\section*{Space charge at the free surface of pure NaCl: solution key}

\subsection*{Problem and premises}

An NaCl crystal fills the half-space $x>0$ and ends in a flat free surface at $x=0$. Its point defects are vacancies on the cation sublattice (index M) and on the anion sublattice (index X). Find the electric potential of the interior relative to the surface, the effect of divalent cations on it, and, for the pure crystal, the complete profiles of potential and vacancies. The following premises hold throughout.

\begin{enumerate}
\item Each sublattice has $N$ sites per volume. The site fractions $x_M(x)$ and $x_X(x)$ of vacancies are much smaller than 1, and the vacancies form no pairs or clusters.
\item With $e>0$ the elementary charge, a cation vacancy carries the charge $-e$ relative to the perfect lattice, and an anion vacancy carries $+e$.
\item The surface is an ideal source and sink. Moving a cation from an interior site to the surface costs the free energy $g_M$, and moving an anion there costs $g_X$. These energies exclude configurational entropy and the energy in the macroscopic potential. They do not depend on how many ions the surface has already received, and the ions at the surface add no configurational entropy.
\item The macroscopic potential $\phi(x)$ depends on depth alone and is zero at the surface, $\phi(0)=0$. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform.
\item The crystal with its surface is neutral as a whole, no external field is applied, and the field vanishes deep inside. The surface charge per area $\sigma$ lies in the plane $x=0$.
\item The temperature $T$ and the pressure are constant, and the defects are in equilibrium. Boltzmann's constant is $k$.
\end{enumerate}

\subsection*{(a) Vacancy fractions in a given potential [5 marks]}

\textit{Derive $x_M$ and $x_X$ as functions of $\phi$ by minimising the free energy.}

If a fraction $y$ of $N$ sites per volume is vacant, counting the arrangements with Stirling's formula gives the configurational entropy $-kN[y\ln y+(1-y)\ln(1-y)]$ per volume. With the electric displacement $D=-\varepsilon\,d\phi/dx$, the free energy per surface area, measured from the defect-free crystal, is
\begin{equation}
G=\int_0^\infty N\sum_{i=M,X}\Big\{g_i x_i+kT\big[x_i\ln x_i+(1-x_i)\ln(1-x_i)\big]\Big\}dx+\int_0^\infty\frac{D^2}{2\varepsilon}\,dx .
\label{G}
\end{equation}

Now change the vacancy fractions slightly within a bounded region. The charge density changes by $\delta\rho=eN(\delta x_X-\delta x_M)$. The ions removed arrive at the surface, so that $\delta\sigma=-\int\delta\rho\,dx$. Gauss's law requires $d(\delta D)/dx=\delta\rho$ and $\delta D(0)=\delta\sigma$, and overall neutrality makes $\delta D$ vanish beyond the region. Integration by parts then gives the change of the field energy:
\begin{equation}
\int_0^\infty\frac{D\,\delta D}{\varepsilon}\,dx=-\int_0^\infty\frac{d\phi}{dx}\,\delta D\,dx
=\phi(0)\,\delta\sigma+\int_0^\infty\phi\,\delta\rho\,dx=\int_0^\infty\phi\,\delta\rho\,dx .
\label{dU}
\end{equation}
The last step uses $\phi(0)=0$. The two vacancy fractions can be varied independently, because the surface takes up any difference in the numbers of cations and anions. Setting the coefficients of $\delta x_M$ and $\delta x_X$ to zero gives
\begin{equation}
g_M-e\phi+kT\ln\frac{x_M}{1-x_M}=0,\qquad
g_X+e\phi+kT\ln\frac{x_X}{1-x_X}=0 .
\end{equation}
For small site fractions $1-x_i$ is replaced by 1, and therefore
\begin{equation}
x_M=\exp\!\left(-\frac{g_M-e\phi}{kT}\right),\qquad
x_X=\exp\!\left(-\frac{g_X+e\phi}{kT}\right).
\label{frac}
\end{equation}

This stationary state is a minimum. The entropy terms in \eqref{G} are convex in $x_i$, and the field energy is a non-negative quadratic form in $D$, which depends linearly on the site fractions.

The product of the two fractions does not contain the potential:
\begin{equation}
x_Mx_X=x_S^2,\qquad x_S=\exp\!\left(-\frac{g_M+g_X}{2kT}\right).
\label{schottky}
\end{equation}
The sum $g_M+g_X$ is the free energy of forming a Schottky pair. The individual energies enter through the potential, as part (b) shows.

\subsection*{(b) Interior potential of the pure crystal [3 marks]}

\textit{Find $\phi_\infty=\phi(x\to\infty)$ without dopants, and state the sign of the surface charge for $g_M<g_X$.}

Deep inside, the charge density must vanish, so $x_M=x_X$. Equating the exponents in \eqref{frac} gives $g_M-e\phi_\infty=g_X+e\phi_\infty$, or
\begin{equation}
e\phi_\infty=\frac{g_M-g_X}{2}.
\label{pure}
\end{equation}
Inserting this into \eqref{frac} shows that both interior fractions equal $x_S$.

At the surface, where $\phi=0$, the fractions are $e^{-g_M/kT}$ and $e^{-g_X/kT}$. If $g_M<g_X$, cation vacancies outnumber anion vacancies there. The crystal next to the surface is then negatively charged, and the surface itself holds an excess of cations and is positive. The interior potential is accordingly negative relative to the surface, as \eqref{pure} states. Part (f) confirms the sign of $\sigma$ from the full profile.

\subsection*{(c) Divalent cations and the isoelectric point [5 marks]}

\textit{A site fraction $c\ll1$ of the host cations is replaced uniformly by immobile, unassociated divalent cations. Find $\phi_\infty$, its limit for strong doping, and the value of $c$ at which the space charge vanishes.}

Each divalent cation has the charge $+e$ relative to the lattice. The dopants are held fixed in the variation of part (a), so \eqref{frac} and \eqref{schottky} remain valid. Neutrality of the interior now reads
\begin{equation}
x_M=x_X+c=\frac{x_S^2}{x_M}+c .
\end{equation}
This is a quadratic equation for $x_M$, and its positive root is
\begin{equation}
x_M=\frac c2+\sqrt{\frac{c^2}{4}+x_S^2}.
\label{root}
\end{equation}
From \eqref{frac}, $e\phi_\infty=g_M+kT\ln x_M$. With $\ln\!\big(y+\sqrt{y^2+1}\big)=\operatorname{arsinh}y$ and $g_M+kT\ln x_S=(g_M-g_X)/2$ this becomes
\begin{equation}
e\phi_\infty=\frac{g_M-g_X}{2}+kT\,\operatorname{arsinh}\frac{c}{2x_S}.
\label{doped}
\end{equation}
For $c=0$ the pure result \eqref{pure} returns. For $c\gg x_S$ the root \eqref{root} satisfies $x_M/c\to1$, and hence
\begin{equation}
e\phi_\infty\to g_M+kT\ln c .
\label{extrinsic}
\end{equation}

The space charge vanishes when the interior potential equals the surface potential. Setting $\phi=0$ in the neutrality condition gives the isoelectric dopant fraction
\begin{equation}
c^*=e^{-g_M/kT}-e^{-g_X/kT}.
\label{iso}
\end{equation}
It is positive if $g_M<g_X$. With $c=c^*$ the uniform solution $\phi(x)=0$ has no charge density at any depth, so it satisfies Poisson's equation, and the surface charge is zero. For $g_X-g_M\gg kT$ the second exponential is small compared with the first, and $c^*$ tends to $e^{-g_M/kT}$, in agreement with \eqref{extrinsic}.

The right-hand side of \eqref{doped} increases with $c$. The interior is therefore negative relative to the surface for $c<c^*$ and positive for $c>c^*$: doping through the isoelectric point reverses the space charge.

\subsection*{(d) Differential equation for the pure crystal [4 marks]}

\textit{Set $c=0$ and reduce Poisson's equation to one dimensionless equation of first order.}

Measure the potential from its interior value and scale it by the thermal voltage:
\begin{equation}
\psi(x)=\phi(x)-\phi_\infty,\qquad u(x)=\frac{e\psi(x)}{kT},\qquad
u_0=u(0)=-\frac{e\phi_\infty}{kT}=\frac{g_X-g_M}{2kT}.
\label{u}
\end{equation}
Substitution of $\phi=\phi_\infty+\psi$ into \eqref{frac}, together with \eqref{pure}, gives
\begin{equation}
x_M=x_S\,e^{u},\qquad x_X=x_S\,e^{-u}.
\label{prof}
\end{equation}
The charge density is $\rho=eN(x_X-x_M)=-2eNx_S\sinh u$. Poisson's equation $\varepsilon\,d^2\psi/dx^2=-\rho$ becomes
\begin{equation}
\frac{d^2u}{dx^2}=\frac{\sinh u}{L_D^2},\qquad
L_D=\sqrt{\frac{\varepsilon kT}{2e^2Nx_S}} .
\label{PB}
\end{equation}
The factor 2 in the Debye length $L_D$ arises because both kinds of vacancy screen the potential, each with the interior density $Nx_S$.

Multiply \eqref{PB} by $du/dx$ and integrate from $x$ to infinity, where $u$ and $du/dx$ vanish:
\begin{equation}
\left(\frac{du}{dx}\right)^2=\frac{2(\cosh u-1)}{L_D^2}=\frac{4\sinh^2(u/2)}{L_D^2}.
\label{first}
\end{equation}

The sign of the square root follows from the boundary condition. Let $u_0\neq0$. If $u$ were zero at some finite depth, \eqref{first} would make $du/dx$ zero there too. By the uniqueness theorem for \eqref{PB}, $u$ would then vanish at all depths, contrary to $u_0\neq0$. Thus $u$ keeps its sign, and by \eqref{first} its slope is nowhere zero and keeps its sign as well. Since $u$ tends to zero, the slope has the sign opposite to that of $u$:
\begin{equation}
\frac{du}{dx}=-\frac{2}{L_D}\sinh\frac u2 .
\label{slope}
\end{equation}

\subsection*{(e) Profile of the potential [4 marks]}

\textit{Integrate the equation of first order and give the vacancy profiles in closed form.}

Differentiation shows that
\begin{equation}
\frac{d}{du}\ln\left|\tanh\frac u4\right|=\frac{1}{4\sinh(u/4)\cosh(u/4)}=\frac{1}{2\sinh(u/2)} .
\end{equation}
Multiplying by \eqref{slope} gives $\frac{d}{dx}\ln|\tanh(u/4)|=-1/L_D$. Integrating from the surface and keeping the common sign of $u$ and $u_0$ yields
\begin{equation}
\tanh\frac{e\psi(x)}{4kT}=\tanh\frac{e\psi(0)}{4kT}\;e^{-x/L_D},\qquad
e\psi(0)=\frac{g_X-g_M}{2}.
\label{tanh}
\end{equation}

Call the right-hand side of the first equation $t(x)$. The definition of the hyperbolic tangent gives $e^{u/2}=(1+t)/(1-t)$, so that \eqref{prof} becomes
\begin{equation}
x_M=x_S\left(\frac{1+t}{1-t}\right)^2,\qquad
x_X=x_S\left(\frac{1-t}{1+t}\right)^2 .
\label{closed}
\end{equation}
For $x\gg L_D$ the quantity $t$ is small, $\operatorname{artanh}t$ tends to $t$, and the potential decays as $\psi\to(4kT/e)\tanh(u_0/4)\,e^{-x/L_D}$.

\subsection*{(f) Surface charge and its two sources [4 marks]}

\textit{Find $\sigma$ for the pure crystal, and compare the contributions of accumulated and depleted vacancies for $g_M<g_X$.}

Gauss's law at the surface gives $\sigma=D(0)=-\varepsilon(kT/e)(du/dx)_{x=0}$. With \eqref{slope},
\begin{equation}
\sigma=\frac{2\varepsilon kT}{eL_D}\sinh\frac{u_0}{2}=4eNx_SL_D\sinh\frac{u_0}{2},
\label{sigma}
\end{equation}
where the second form uses $\varepsilon kT=2e^2Nx_SL_D^2$ from \eqref{PB}. For $g_M<g_X$ both $u_0$ and $\sigma$ are positive, which confirms the sign found in part (b).

The two vacancy profiles can be integrated separately by changing the variable from $x$ to $u$ with \eqref{slope}. The accumulated cation vacancies give
\begin{equation}
\int_0^\infty(x_M-x_S)\,dx=x_SL_D\int_0^{u_0}\frac{e^u-1}{2\sinh(u/2)}\,du
=x_SL_D\int_0^{u_0}e^{u/2}\,du=2x_SL_D\big(e^{u_0/2}-1\big).
\label{acc}
\end{equation}
The missing anion vacancies give, in the same way,
\begin{equation}
\int_0^\infty(x_S-x_X)\,dx=x_SL_D\int_0^{u_0}e^{-u/2}\,du=2x_SL_D\big(1-e^{-u_0/2}\big).
\label{dep}
\end{equation}
Their sum, multiplied by $eN$, reproduces \eqref{sigma}, as neutrality requires. The ratio of \eqref{acc} to \eqref{dep} is $e^{u_0/2}$, so accumulation supplies the larger part of the space charge.

\subsection*{(g) Numerical illustration: pure NaCl at 900 K [5 marks]}

\textit{Evaluate the interior potential, the Debye length, the profiles and the surface charge.}

The compiled values are the lattice constant $a=5.64$ \AA\ (300 K; Wikipedia) and the static dielectric constant $\varepsilon_r=5.895$ (300 K; Andeen 1970). The model assumes that both keep these values at 900 K. It also uses the assumed formation free energies $g_M=0.8$ eV and $g_X=1.2$ eV at this temperature. The results below therefore belong to the model.

The cubic cell of rock salt contains four cations, so $N=4/a^3=22.3$ nm$^{-3}$. The thermal energy is $kT=0.0776$ eV. Equation \eqref{pure} gives the interior potential relative to the surface,
\begin{equation}
\phi_\infty=-0.200\ \mathrm{V},
\end{equation}
and \eqref{u} gives $u_0=2.58$. The interior vacancy fraction is $x_S=2.51$ parts per million (ppm). Equation \eqref{PB} then yields
\begin{equation}
L_D=15.0\ \mathrm{nm},
\end{equation}
which is 26.6 lattice constants. The profiles follow from \eqref{tanh} and \eqref{closed}:

\begin{center}
\begin{tabular}{lccc}
Depth & $\psi$ (mV) & $x_M$ (ppm) & $x_X$ (ppm)\\
\hline
$0$ & 200 & 33.1 & 0.191\\
$L_D$ & 65.8 & 5.87 & 1.08\\
$2L_D$ & 23.9 & 3.42 & 1.85
\end{tabular}
\end{center}

The largest vacancy fraction is the surface value of $x_M$, and it satisfies the premise of dilute defects. The surface charge from \eqref{sigma} is
\begin{equation}
\sigma=0.905\ \mathrm{mC/m^2}.
\end{equation}
A (001) plane contains two cations per area $a^2$, so this charge corresponds to 0.898 elementary charges per thousand cation sites of the plane. The accumulated cation vacancies contribute 3.63 times as much to the compensating space charge as the missing anion vacancies. By \eqref{iso}, a divalent dopant fraction of 32.9 ppm would remove the space charge of this model crystal.

Towards the surface of the pure crystal, cation vacancies accumulate and anion vacancies are depleted by the same factor at each depth, so that on the logarithmic scale the two profiles mirror each other about the interior fraction $x_S$. The profiles are plotted from \eqref{closed} for $T=900$ K, $g_M=0.8$ eV and $g_X=1.2$ eV, with the Debye length $L_D$ marked.

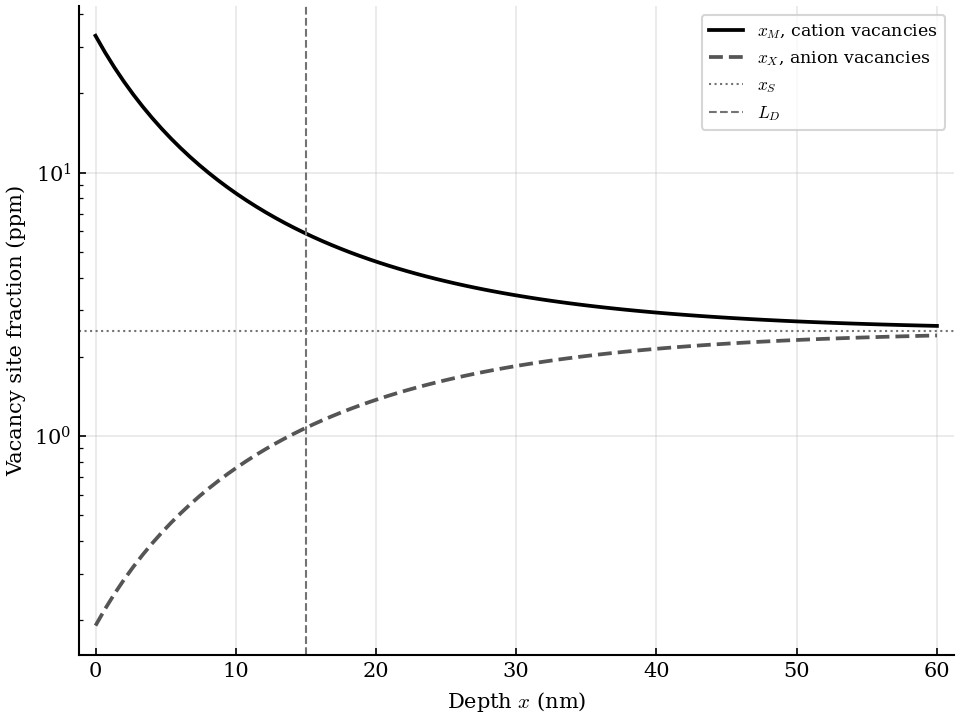

